# Margin comments on the MCSCF response metric

The orbital–configuration block of the metric is a transition density. The attempt marked **wrong** below sets it to zero and doubles an excitation energy.

## Premises

**At the ansatz.** Formulas are in atomic units, with real orbitals and CI coefficients. The singlet $|0\rangle$ makes the energy stationary, $\langle\cdot\rangle$ is its expectation value, and the states $|n\rangle$ complete it to an orthonormal basis of the configuration space. The operators $T_i^\dagger$ are the orbital excitations $Q^\dagger=E_{qp}=\sum_\sigma a^\dagger_{q\sigma}a_{p\sigma}$, with $q>p$, and the state transfers $R_n^\dagger=|n\rangle\langle0|$. In $|\tilde0\rangle=e^{i\kappa}e^{iS}|0\rangle$, $\kappa$ is a Hermitian combination of the $Q^\dagger,Q$, and $S$ is one of the $R_n^\dagger,R_n$.

**At the paired equation.** Let $\hat z$ sum the electrons' $z$ coordinates. For an off-resonant perturbation $V=2f\cos(\omega t)\,\hat z$, write to first order in $f$

$$i(\kappa+S)=-f\left(Ge^{-i\omega t}-G^\dagger e^{i\omega t}\right),\qquad G=\sum_i\left(X_iT_i^\dagger+Y_iT_i\right).$$

The amplitudes $\lambda=(X,Y)$ and the polarizability $\alpha$ obey

$$(K-\omega M)\lambda=g,\qquad \alpha=g^T\lambda,\qquad K=\begin{pmatrix}A&B\\B&A\end{pmatrix},\qquad M=\begin{pmatrix}\Sigma&\Delta\\-\Delta&-\Sigma\end{pmatrix}.\tag{1}$$

Here $K$ is the energy Hessian, $M$ is the metric, and $\lambda^Tg=\langle[G^\dagger,\hat z]\rangle$. If $|0\rangle$ is an eigenstate of $H$, or if $S$ is absent, $\lambda^TK\lambda=\langle[G^\dagger,[H,G]]\rangle$.

**At the model of Be.** Two electrons occupy $2s,2p_x,2p_y,2p_z$ (labels $s,x,y,z$) outside a frozen core. All singlet configurations are kept and there are no further orbitals, so the model is its own full CI.

Measured from $|s^2\rangle$, the assumed energies are $E_P$ = 4.5 eV for the $^1P$ state $|P\rangle=E_{zs}|s^2\rangle/\sqrt2$ and $E_S$ = 10 eV for the $^1S$ configuration $|p^2\rangle=(|x^2\rangle+|y^2\rangle+|z^2\rangle)/\sqrt3$. Also assumed are the coupling $C=\langle s^2|H|p^2\rangle$ = 3.5 eV, the length $d$ = 0.75 Å in $\hat z=d(E_{zs}+E_{sz})$, and a $^1D$ level above the ground state. All numerical results belong to this model.

Diagonalization gives

$$|0\rangle=\cos\theta\,|s^2\rangle-\sin\theta\,|p^2\rangle,\qquad \tan2\theta=2C/E_S,$$

with energy $-C\tan\theta$. The excitation energy to $|P\rangle$ is $\Omega=E_P+C\tan\theta$.

**At the choice of operators.** Two excitations have the symmetry of $\hat z$, namely $Q^\dagger=E_{zs}$ and $R^\dagger=|P\rangle\langle0|$. Both are kept. The orbital operators act as

$$Q^\dagger|0\rangle=a|P\rangle,\qquad Q|0\rangle=b|P\rangle,\qquad a=\sqrt2\cos\theta,\qquad b=-\sqrt{2/3}\,\sin\theta.$$

The natural occupations are $n_s=a^2$ and $n_z=b^2$, and $\hat z|0\rangle=\mu|P\rangle$ with $\mu=d(a+b)$.

Order the amplitudes as $\lambda=(X_Q,X_R,Y_Q,Y_R)$. Then $G|0\rangle=\xi|P\rangle$ and $G^\dagger|0\rangle=\eta|P\rangle$, where

$$\xi=u^T\lambda,\qquad \eta=v^T\lambda,\qquad u=(a,1,b,0)^T,\qquad v=(b,0,a,1)^T.$$

The commutators become $\langle[G^\dagger,[H,G]]\rangle=\Omega(\xi^2+\eta^2)$ and $\langle[G^\dagger,\hat z]\rangle=\mu(\xi-\eta)$, so

$$K=\Omega\,(uu^T+vv^T),\qquad g=\mu\,(u-v).\tag{2}$$

## The wrong attempt

**At the metric (wrong).** "Orbitals and CI coefficients are separate variables, so the metric does not couple them." With the occupation difference $m=n_s-n_z$ for the rotation and unity for the state transfer, this gives

$$M_0=\operatorname{diag}(m,1,-m,-1).\qquad\text{(wrong)}\tag{3}$$

**At the solution (wrong).** Since $m=a^2-b^2$,

$$u^TM_0^{-1}u=2,\qquad v^TM_0^{-1}v=-2,\qquad u^TM_0^{-1}v=0.$$

Multiplying $(K-\omega M_0)\lambda=g$ by $u^TM_0^{-1}$ and by $v^TM_0^{-1}$ gives $(2\Omega-\omega)\xi=2\mu$ and $(2\Omega+\omega)\eta=-2\mu$. From $\alpha=\mu(\xi-\eta)$,

$$\alpha_{\rm wrong}(\omega)=\frac{8\Omega\mu^2}{4\Omega^2-\omega^2}.\qquad\text{(wrong)}\tag{4}$$

The pole lies at $2\Omega$.

## The symptom

**At the sum rule.** A static check cannot reveal the fault, because $M$ drops out of (1) at $\omega=0$. The high-frequency limit does. For an eigenstate of $H$, the sum over states requires

$$-\lim_{\omega\to\infty}\omega^2\alpha=\langle[\hat z,[H,\hat z]]\rangle=2\Omega\mu^2.$$

Equation (4) gives $8\Omega\mu^2$, four times as much, although the model is a full CI.

**At an operator that does nothing.** Both $\bar Q^\dagger=Q^\dagger-aR^\dagger-bR$ and its adjoint annihilate $|0\rangle$, so $\langle[\bar Q,\bar Q^\dagger]\rangle=0$. Yet its amplitude vector $\lambda=(1,-a,0,-b)$ has $\lambda^TM_0\lambda=2m$.

## The faulty line

**At equation (3).** Separate variables need not move the state in orthogonal directions. Here $Q^\dagger|0\rangle$ and $R^\dagger|0\rangle$ are parallel. In

$$u^TM_0^{-1}u=\frac{a^2-b^2}{m}+1,$$

the rotation and the state transfer each contribute one unit, so the single state $|P\rangle$ is counted twice.

## The mended derivation

**At the time derivative.** Put $\Lambda=\kappa+S$. The second-order part of $\langle\tilde0|i\partial_t|\tilde0\rangle$ is

$$\frac i2\left\langle[\kappa,\dot\kappa]+[S,\dot S]+2[S,\dot\kappa]\right\rangle=\frac i2\langle[\Lambda,\dot\Lambda]\rangle+\frac i2\frac{d}{dt}\langle[S,\kappa]\rangle.$$

The total derivative averages to zero, but the cross terms in $[\Lambda,\dot\Lambda]$ remain. The first term on the right equals $f^2\omega\langle[G^\dagger,G]\rangle$, which identifies $\lambda^TM\lambda=\langle[G^\dagger,G]\rangle$ and

$$\Sigma_{ij}=\langle[T_i,T_j^\dagger]\rangle,\qquad \Delta_{ij}=\langle[T_i,T_j]\rangle.$$

The time average of $\langle\tilde0|i\partial_t-H-V|\tilde0\rangle$ is, in second order, $f^2(\omega\lambda^TM\lambda-\lambda^TK\lambda+2\lambda^Tg)$. The time-dependent variational principle makes it stationary, and this yields (1).

**At the three blocks.** Orthonormality gives the state-transfer block, $\Sigma_{nn'}=\delta_{nn'}$ and $\Delta_{nn'}=0$.

With $D_{pq}=\langle E_{pq}\rangle$, the orbital block is

$$\langle[E_{pq},E_{q'p'}]\rangle=\delta_{qq'}D_{pp'}-\delta_{pp'}D_{q'q}.$$

In natural orbitals it is diagonal, with elements $n_p-n_q$ for the excitation from $p$ to $q$. The orbital block of $\Delta$ then vanishes, since it would need $q=p'$ and $p=q'$, which $q>p$ and $q'>p'$ exclude.

For $Q=E_{pq}$, the mixed block follows from $\langle0|n\rangle=0$:

$$\Sigma_{Qn}=\langle0|E_{pq}|n\rangle,\qquad \Delta_{Qn}=-\langle n|E_{pq}|0\rangle.\tag{5}$$

These are elements of one-particle transition density matrices.

**At the mended solution.** In the model, (5) gives $\Sigma_{QR}=a$ and $\Delta_{QR}=-b$, so

$$M=\begin{pmatrix}m&a&0&-b\\a&1&b&0\\0&b&-m&-a\\-b&0&-a&-1\end{pmatrix}=uu^T-vv^T.$$

With (2), equation (1) reads $(\Omega-\omega)\xi\,u+(\Omega+\omega)\eta\,v=\mu(u-v)$. As $u$ and $v$ are linearly independent, $\xi=\mu/(\Omega-\omega)$ and $\eta=-\mu/(\Omega+\omega)$. Hence

$$\alpha(\omega)=\frac{2\Omega\mu^2}{\Omega^2-\omega^2},\tag{6}$$

which satisfies the sum rule. The amplitudes along $\bar Q^\dagger$ and $\bar Q$ stay undetermined and do not enter $\alpha$. The rotation is therefore redundant, and deleting it also gives (6).

**At the case where zero is right.** In a complete active space, a rotation between two different orbital classes (inactive, active, virtual) changes the electron counts of those classes. Then $Q^\dagger|0\rangle$ and $Q|0\rangle$ are orthogonal to every $|n\rangle$, and (5) vanishes. Dropping the block is thus correct once the redundant active–active rotations have been deleted. An incomplete expansion can have nonredundant active–active rotations, and for these (5) must be evaluated.

**At the two limits.** For one closed-shell determinant there are no $|n\rangle$, and $n_p-n_q=2$ for each occupied–virtual pair. Then $\Sigma$ is twice the unit matrix, $\Delta=0$, and $A,B$ are Hartree–Fock double commutators, so (1) is the random-phase approximation (RPA).

For full CI all rotations can be deleted. Choosing the $|n\rangle$ as eigenstates with excitation energies $\omega_n$ gives $A_{nn'}=\omega_n\delta_{nn'}$ and $B=0$. The result is the sum over states in the given orbital basis,

$$\alpha(\omega)=\sum_n\frac{2\omega_n\langle n|\hat z|0\rangle^2}{\omega_n^2-\omega^2}.$$

## The size of the error

**At the discarded elements.** The model has $n_s$ = 1.82 and $n_z$ = 0.0603, so $m$ = 1.76. The discarded elements are $\Sigma_{QR}$ = 1.35 and $\Delta_{QR}$ = 0.245. The first exceeds the state-transfer diagonal element that was kept.

| Quantity | Mended, (6) | Wrong, (4) |
|---|---|---|
| Pole (eV) | 5.60 | 11.2 |
| Static $\alpha$ (a.u.) | 23.7 | 23.7 |
| $\alpha$ at a photon energy of 3 eV (a.u.) | 33.3 | 25.6 |
| $-\lim_{\omega\to\infty}\omega^2\alpha$ (a.u.) | 1.01 | 4.03 |

**At the frequency dependence.** Comparing (4) with (6) shows that $\alpha_{\rm wrong}(\omega)=\alpha(\omega/2)$, so

$$\frac{\alpha_{\rm wrong}}{\alpha}-1=-\frac{3\omega^2}{4\Omega^2-\omega^2}.$$

At 3 eV the wrong polarizability is too low by 23.2%. The doubling of the pole is independent of the assumed parameters as long as $m\neq0$.

The photon energy is varied in the plot, which shows the magnitudes of the mended polarizability (6) and the wrong one (4) on logarithmic axes, at fixed $\Omega$ = 5.60 eV and $\mu$ = 1.56 a.u. Both start from the static value of 23.7 a.u., but the mended result has its pole and changes sign at $\Omega$, the wrong one only at $2\Omega$. Far above both poles the curves fall as $\omega^{-2}$, with the wrong one four times as high as the sum rule allows.

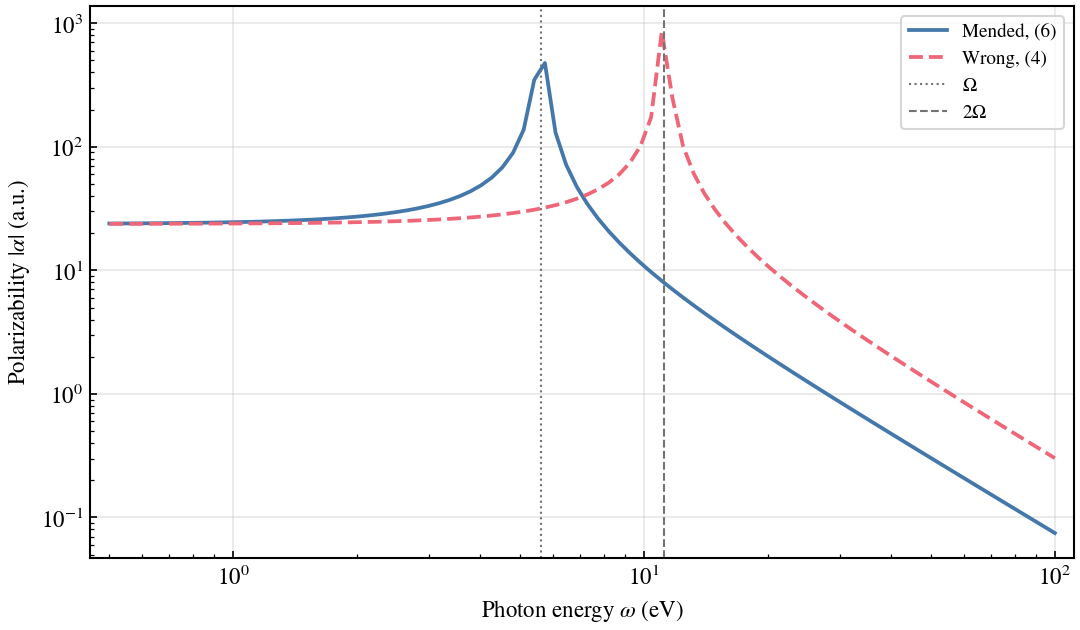

